\section*{Contact time of a porous brush nodule}

\textbf{Premises and conventions.} A nodule is modelled as a flat rigid porous disc of radius $a$, thickness $H\ll a$ and permeability $k$. It is saturated with an incompressible Newtonian liquid of viscosity $\eta$. Its top is sealed and its rim is open. It faces a flat, smooth, impermeable wafer across a parallel film of thickness $h(t)\ll a$. A constant load $F>0$ presses it down without sliding. Pressures $p$ are measured from ambient, so $p=0$ at $r=a$. The closing speed is $V=-dh/dt>0$. Liquid inertia, disc inertia and surface forces are left out, and the liquid does not slip at either face. Problem 6 tests the neglect of liquid inertia and Problem 7 the no-slip premise. Contact means $h=0$.

\subsection*{Problem 1. Two parallel paths}

Find the total radial flow per unit circumference, $q$, through film and disc for a pressure gradient $p'=dp/dr$.

\textbf{Solution.} In the film, with $z$ measured from the wafer, lubrication theory gives $\eta\,\partial^2u/\partial z^2=p'$ with $u=0$ at $z=0$ and $z=h$. Hence
\begin{equation}
u=-\frac{p'}{2\eta}\,z(h-z),\qquad \int_0^h u\,dz=-\frac{h^3}{12\eta}\,p'.
\end{equation}

In the disc, Darcy's law gives the radial flux density $-(k/\eta)\,\partial p/\partial r$, and incompressibility gives $\nabla^2p=0$. Let $\zeta$ be the depth below the seal, where $\partial p/\partial\zeta=0$. The field
\begin{equation}
p=A\,(a^2-r^2+2\zeta^2)
\end{equation}
meets both conditions: the radial and axial parts of its Laplacian are equal and opposite, and $\partial p/\partial\zeta$ vanishes at $\zeta=0$. Across the thickness this pressure changes by $2AH^2$, which is the fraction $2H^2/a^2$ of the scale $Aa^2$. For $H\ll a$ the disc therefore has the film pressure at all depths, to leading order. Problem 2 confirms that the radial profile is parabolic. The disc carries $-(kH/\eta)p'$, and the two flows add:
\begin{equation}
q=-\frac{h^3+b^3}{12\eta}\,p',\qquad b^3=12kH. \label{eq:q}
\end{equation}
The length $b$ is the film thickness at which film and disc carry equal flows.

\subsection*{Problem 2. Pressure and load}

Find the pressure and the relation between $F$ and $V$.

\textbf{Solution.} Take a cylinder of radius $r$ that spans film and disc. The pore volume is fixed, so the film volume lost per unit time, $\pi r^2V$, leaves through the side:
\begin{equation}
2\pi r\,q=\pi r^2V\quad\Rightarrow\quad p'=-\frac{6\eta Vr}{h^3+b^3}. \label{eq:grad}
\end{equation}
With $p(a)=0$,
\begin{equation}
p=\frac{3\eta V}{h^3+b^3}\,(a^2-r^2).
\end{equation}
The liquid pressure acts on the whole lower face, on solid and pore openings alike, and the outside of the seal is at ambient pressure. The force balance of the disc is
\begin{equation}
F=\int_0^a 2\pi r\,p\,dr=\frac{3\pi\eta a^4V}{2(h^3+b^3)}. \label{eq:load}
\end{equation}
Solving for the speed gives
\begin{equation}
V=\frac{2F}{3\pi\eta a^4}\,(h^3+b^3). \label{eq:speed}
\end{equation}
Elimination of $V$ from the pressure gives
\begin{equation}
p=\frac{2F}{\pi a^2}\left(1-\frac{r^2}{a^2}\right). \label{eq:fixed}
\end{equation}
At constant load the pressure profile stays fixed while the film closes. Permeability and viscosity set the speed but leave this profile unchanged.

\subsection*{Problem 3. The impermeable disc}

Set $k=0$ and find the time to thin the film from $h_0$ to $h_1$.

\textbf{Solution.} With $b=0$, equation \eqref{eq:speed} reads $-dh/dt=2Fh^3/(3\pi\eta a^4)$. Separation of variables gives
\begin{equation}
t(h_1)=\frac{3\pi\eta a^4}{2F}\int_{h_1}^{h_0}\frac{dh}{h^3}
=\frac{3\pi\eta a^4}{4F}\left(\frac1{h_1^2}-\frac1{h_0^2}\right). \label{eq:imp}
\end{equation}
As $h_1\to0$ the time grows without bound. Under the stated premises the impermeable disc does not reach contact in finite time. The cause is the speed, which falls as $h^3$ and leaves a divergent integral at $h=0$.

\subsection*{Problem 4. The porous disc reaches contact}

Find the contact time $t_c$ from an initially thick film, $h_0\gg b$, and the speed at contact.

\textbf{Solution.} Equation \eqref{eq:speed} with $h=bx$ gives, in the limit $h_0/b\to\infty$,
\begin{equation}
t_c=\frac{3\pi\eta a^4}{2Fb^2}\,J,\qquad J=\int_0^\infty\frac{dx}{1+x^3}.
\end{equation}
The substitution $x\to1/x$ turns $J$ into $\int_0^\infty x\,dx/(1+x^3)$. Adding the two forms and cancelling the factor $1+x$ gives
\begin{equation}
2J=\int_0^\infty\frac{dx}{x^2-x+1}
=\frac{2}{\sqrt3}\left[\arctan\frac{2x-1}{\sqrt3}\right]_0^\infty
=\frac{4\pi}{3\sqrt3}.
\end{equation}
Thus $J=2\pi/(3\sqrt3)$ and
\begin{equation}
\boxed{\,t_c=\frac{\pi^2\eta a^4}{\sqrt3\,F\,(12kH)^{2/3}}\,} \label{eq:tc}
\end{equation}
The time is finite because the speed keeps a nonzero value at $h=0$:
\begin{equation}
V(0)=\frac{2Fb^3}{3\pi\eta a^4}=\frac{8FkH}{\pi\eta a^4}.
\end{equation}
The last liquid leaves through the pores.

For comparison, let an impermeable disc start from an equally thick film. Setting \eqref{eq:imp} with $h_0\to\infty$ equal to $t_c$ gives the film it still has at that moment:
\begin{equation}
h_{\rm imp}(t_c)=b\left(\frac{3\sqrt3}{4\pi}\right)^{1/2}. \label{eq:himp}
\end{equation}

\subsection*{Problem 5. A finite initial film}

Find the closing time from finite $h_0$ and bound the error of \eqref{eq:tc}. Evaluate both for a clean model nodule with $a=$ 5 mm, $H=$ 0.2 mm, $F=$ 0.005 N and $h_0=$ 100 $\mu$m. Its permeability is assumed to be 1 $\mu$m$^2$ and the viscosity is assumed to be 0.001 Pa\,s.

\textbf{Solution.} Partial fractions give
\begin{equation}
\begin{aligned}
G(X)&=\int_0^X\frac{dx}{1+x^3}\\
&=\frac16\ln\frac{(1+X)^2}{X^2-X+1}
+\frac1{\sqrt3}\left[\arctan\frac{2X-1}{\sqrt3}+\frac\pi6\right].
\end{aligned}
\end{equation}
The closing time from $h_0$ is therefore
\begin{equation}
t(h_0)=t_c\,\frac{G(h_0/b)}{J}.
\end{equation}
The part of $t_c$ that belongs to films thicker than $h_0$ obeys
\begin{equation}
t_c-t(h_0)=\frac{3\pi\eta a^4}{2F}\int_{h_0}^\infty\frac{dh}{h^3+b^3}
<\frac{3\pi\eta a^4}{4Fh_0^2}, \label{eq:start}
\end{equation}
because $b^3>0$. Division by $t_c$ turns the bound into the fraction $3\sqrt3\,b^2/(4\pi h_0^2)$.

For the model nodule $b=$ 13.4 $\mu$m. Equation \eqref{eq:tc} gives $t_c=$ 3.97 s, and the finite start gives 3.94 s. The difference is 0.74\% of $t_c$, below the bound of 0.74\%. The disc touches at 4.07 $\mu$m/s. The impermeable disc of \eqref{eq:himp} still has a film of 8.61 $\mu$m at $t_c$.

The function $G$ also divides the time between thick and thin films. With $X=1$, the share of $t_c$ spent below $h=b$ is
\begin{equation}
\frac{G(1)}{J}=\frac12+\frac{\sqrt3\ln2}{2\pi},
\end{equation}
which is 69.1\%. More than half of the time thus belongs to the stage in which the pores carry more liquid than the film.

\subsection*{Problem 6. Inertia}

Compare the inertial terms, formed with the mean film velocity $\bar u$, with the pressure gradient. Use an assumed liquid density $\rho=$ 1000 kg/m$^3$ for the model nodule.

\textbf{Solution.} Equation \eqref{eq:fixed} gives $|p'|=4Fr/(\pi a^4)$, so
\begin{equation}
\bar u=\frac{h^2|p'|}{12\eta}=\frac{Fr\,h^2}{3\pi\eta a^4}.
\end{equation}
The convective ratio is
\begin{equation}
\frac{\rho\,\bar u\,\partial\bar u/\partial r}{|p'|}=\frac{\rho Fh^4}{36\pi\eta^2a^4}.
\end{equation}
The time derivative enters through $h$, with $|\partial\bar u/\partial t|=V\,\partial\bar u/\partial h$. With \eqref{eq:speed},
\begin{equation}
\frac{\rho\,|\partial\bar u/\partial t|}{|p'|}=\frac{\rho hV}{6\eta}
=\frac{\rho F\,h(h^3+b^3)}{9\pi\eta^2a^4}.
\end{equation}
Both ratios increase with $h$, so they are largest at the start. For the model nodule at $h_0$ they are 0.0071 and 0.028. By this estimate the viscous balance holds from $h_0$ down to contact.

\subsection*{Problem 7. Slip at the porous face}

Let the liquid slip at the nodule face with slip length $\ell$, so that $u=-\ell\,\partial u/\partial z$ at $z=h$. Bound the change of $t_c$.

\textbf{Solution.} The profile that vanishes on the wafer and meets the slip condition is
\begin{equation}
u=-\frac{p'}{2\eta}\left[\frac{h(h+2\ell)}{h+\ell}\,z-z^2\right].
\end{equation}
Integration over the film gives
\begin{equation}
\int_0^hu\,dz=-\frac{p'}{12\eta}\,h^3\,\frac{h+4\ell}{h+\ell}
=-\frac{p'}{12\eta}\left(h^3+\frac{3\ell h^3}{h+\ell}\right).
\end{equation}
Slip adds $\delta=3\ell h^3/(h+\ell)<3\ell h^2$ to the sum $h^3+b^3$. The steps that led to $t_c$ hold with the new sum, and the time integral falls by
\begin{equation}
\int_0^\infty\frac{\delta\,dh}{(h^3+b^3)(h^3+b^3+\delta)}
<\int_0^\infty\frac{3\ell h^2\,dh}{(h^3+b^3)^2}=\frac{\ell}{b^3}.
\end{equation}
Division by the no-slip integral $J/b^2$ gives
\begin{equation}
0<\frac{t_c-t_c^{\rm slip}}{t_c}<\frac{3\sqrt3}{2\pi}\,\frac{\ell}{b}.
\end{equation}
For the model nodule with an assumed $\ell=$ 1 $\mu$m, the reduction is 5.2\% and the bound is 6.2\%. Slip shortens the contact time, and the correction vanishes as $\ell/b\to0$. The no-slip premise is kept below.

\subsection*{Problem 8. Permeability that varies with radius}

Let $k=k(r)>0$, uniform through the thickness, and let it vary over radial distances much longer than $H$ or jump between zones much wider than $H$. Find $t_c$ from a thick film.

\textbf{Solution.} Volume conservation does not involve $k$, so \eqref{eq:grad} holds with $b(r)^3=12k(r)H$. The disc is rigid, hence $V$ is the same at all radii. Integration of the load by parts, with $p(a)=0$, gives
\begin{equation}
F=-\pi\int_0^ar^2p'\,dr=6\pi\eta V\int_0^a\frac{r^3\,dr}{h^3+b(r)^3}.
\end{equation}
Set $V=-dh/dt$ and integrate over $h$ from $0$ to $\infty$. The integrand is positive, so the order of integration may be exchanged. Each radius then contributes $J/b(r)^2$:
\begin{equation}
t_c=\frac{4\pi^2\eta}{\sqrt3\,F}\int_0^a\frac{r^3\,dr}{[12k(r)H]^{2/3}}. \label{eq:general}
\end{equation}
For constant $k$ the integral is $a^4/[4(12kH)^{2/3}]$, which restores \eqref{eq:tc}.

The weight $r^3\,dr$ equals $r^2$ times the area element $r\,dr$. A given area of low permeability therefore costs more time near the rim than near the centre. The reason is that the liquid displaced from the whole interior must pass the rim.

\subsection*{Problem 9. A nodule partly clogged by ceria}

Ceria deposits lower the permeability of the model nodule from $k$ to $\kappa k$ in the ring $s<r<a$, through the full thickness $H$. The inner radius is $s=$ 3 mm, and the residual factor is assumed to be $\kappa=$ 0.1. The core $r<s$ stays clean.

(a) Find the contact time. (b) Compare it with the time for a clogged core of equal area. (c) Test whether the area-averaged permeability predicts these times. (d) Find the film left at the moment when the clean nodule would touch, and the load that restores the clean contact time.

\textbf{Solution.} (a) Let $\sigma=s/a$ and let $t_c^{(0)}$ be the clean contact time \eqref{eq:tc}. In the ring, $b^2$ is multiplied by $\kappa^{2/3}$. Equation \eqref{eq:general} becomes
\begin{equation}
\frac{t_c^{\rm rim}}{t_c^{(0)}}=\sigma^4+(1-\sigma^4)\,\kappa^{-2/3}. \label{eq:rim}
\end{equation}
The clogged ring covers 64\% of the area but carries 87.0\% of the weight. The time rises by the factor 4.17, to 16.6 s.

(b) A clogged core of equal area has the radius $(a^2-s^2)^{1/2}=$ 4 mm. Its weight is $(1-\sigma^2)^2$, hence
\begin{equation}
\frac{t_c^{\rm core}}{t_c^{(0)}}=1+(1-\sigma^2)^2\,(\kappa^{-2/3}-1).
\end{equation}
Subtraction from \eqref{eq:rim} gives
\begin{equation}
\frac{t_c^{\rm rim}-t_c^{\rm core}}{t_c^{(0)}}=2\sigma^2(1-\sigma^2)(\kappa^{-2/3}-1)>0
\end{equation}
for $0<\sigma<1$ and $0<\kappa<1$. At equal area and equal $\kappa$, the clogged rim delays contact more than the clogged core.

(c) The area average is $\bar k=k[\sigma^2+(1-\sigma^2)\kappa]$. Inserted in \eqref{eq:tc}, it gives the factor $[\sigma^2+(1-\sigma^2)\kappa]^{-2/3}$. The results are:

\begin{center}
\begin{tabular}{lcc}
State of the nodule & $t_c/t_c^{(0)}$ & $t_c$ (s)\\ \hline
clean & 1 & 3.97\\
area-averaged permeability & 1.77 & 7.04\\
clogged core & 2.49 & 9.90\\
clogged rim & 4.17 & 16.6\\
clogged throughout & 4.64 & 18.4
\end{tabular}
\end{center}

For the values in the table, the averaged permeability underestimates the contact time for both patterns. The position of the deposit must enter the calculation through \eqref{eq:general}.

The table is for the limit of a thick initial film. The bound in \eqref{eq:start} used $b^3>0$ alone, so it holds for each row. Starting from $h_0=$ 100 $\mu$m shortens each time by less than 0.0295 s.

(d) Let $x=h/b$ with the clean value of $b$. The time from a thick film down to $x$, divided by $t_c^{(0)}$, is
\begin{equation}
\sigma^4\left[1-\frac{G(x)}{J}\right]
+(1-\sigma^4)\,\kappa^{-2/3}\left[1-\frac{G(x\kappa^{-1/3})}{J}\right].
\end{equation}
Setting this equal to 1 gives $x=$ 0.569, a film of 7.62 $\mu$m under the rim-clogged nodule when the clean one touches. This lies below the 8.61 $\mu$m under an impermeable disc.

Towards thin films the curves of the clean and the rim-clogged nodule level off at their finite contact times, while that of the impermeable disc keeps rising; for thick films all three merge. The figure shows the time from a thick initial film down to thickness $h$, with $a=$ 5 mm, $F=$ 0.005 N and $\eta=$ 0.001 Pa\,s for all three, and with $s=$ 3 mm and $\kappa=$ 0.1 for the clogged ring. The horizontal line marks the moment when the clean nodule touches.

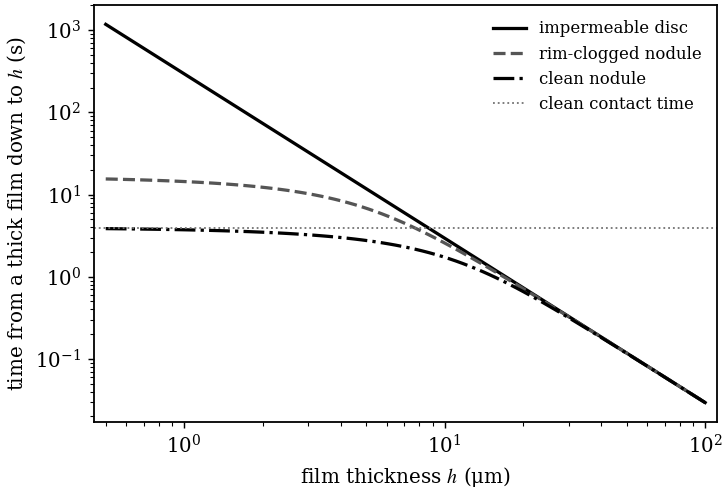

Since $t_c\propto1/F$ at fixed permeability, the clean contact time returns when the load is multiplied by the factor in \eqref{eq:rim}. For the model nodule the load must rise from 0.005 N to 0.0208 N.

If the ring is blocked completely, $\kappa\to0$ and \eqref{eq:rim} diverges for $\sigma<1$. The clogged core diverges in the same limit. Finite contact time therefore requires that no zone of finite area be sealed: under a sealed zone the last liquid has to escape through the vanishing film, as under the impermeable disc.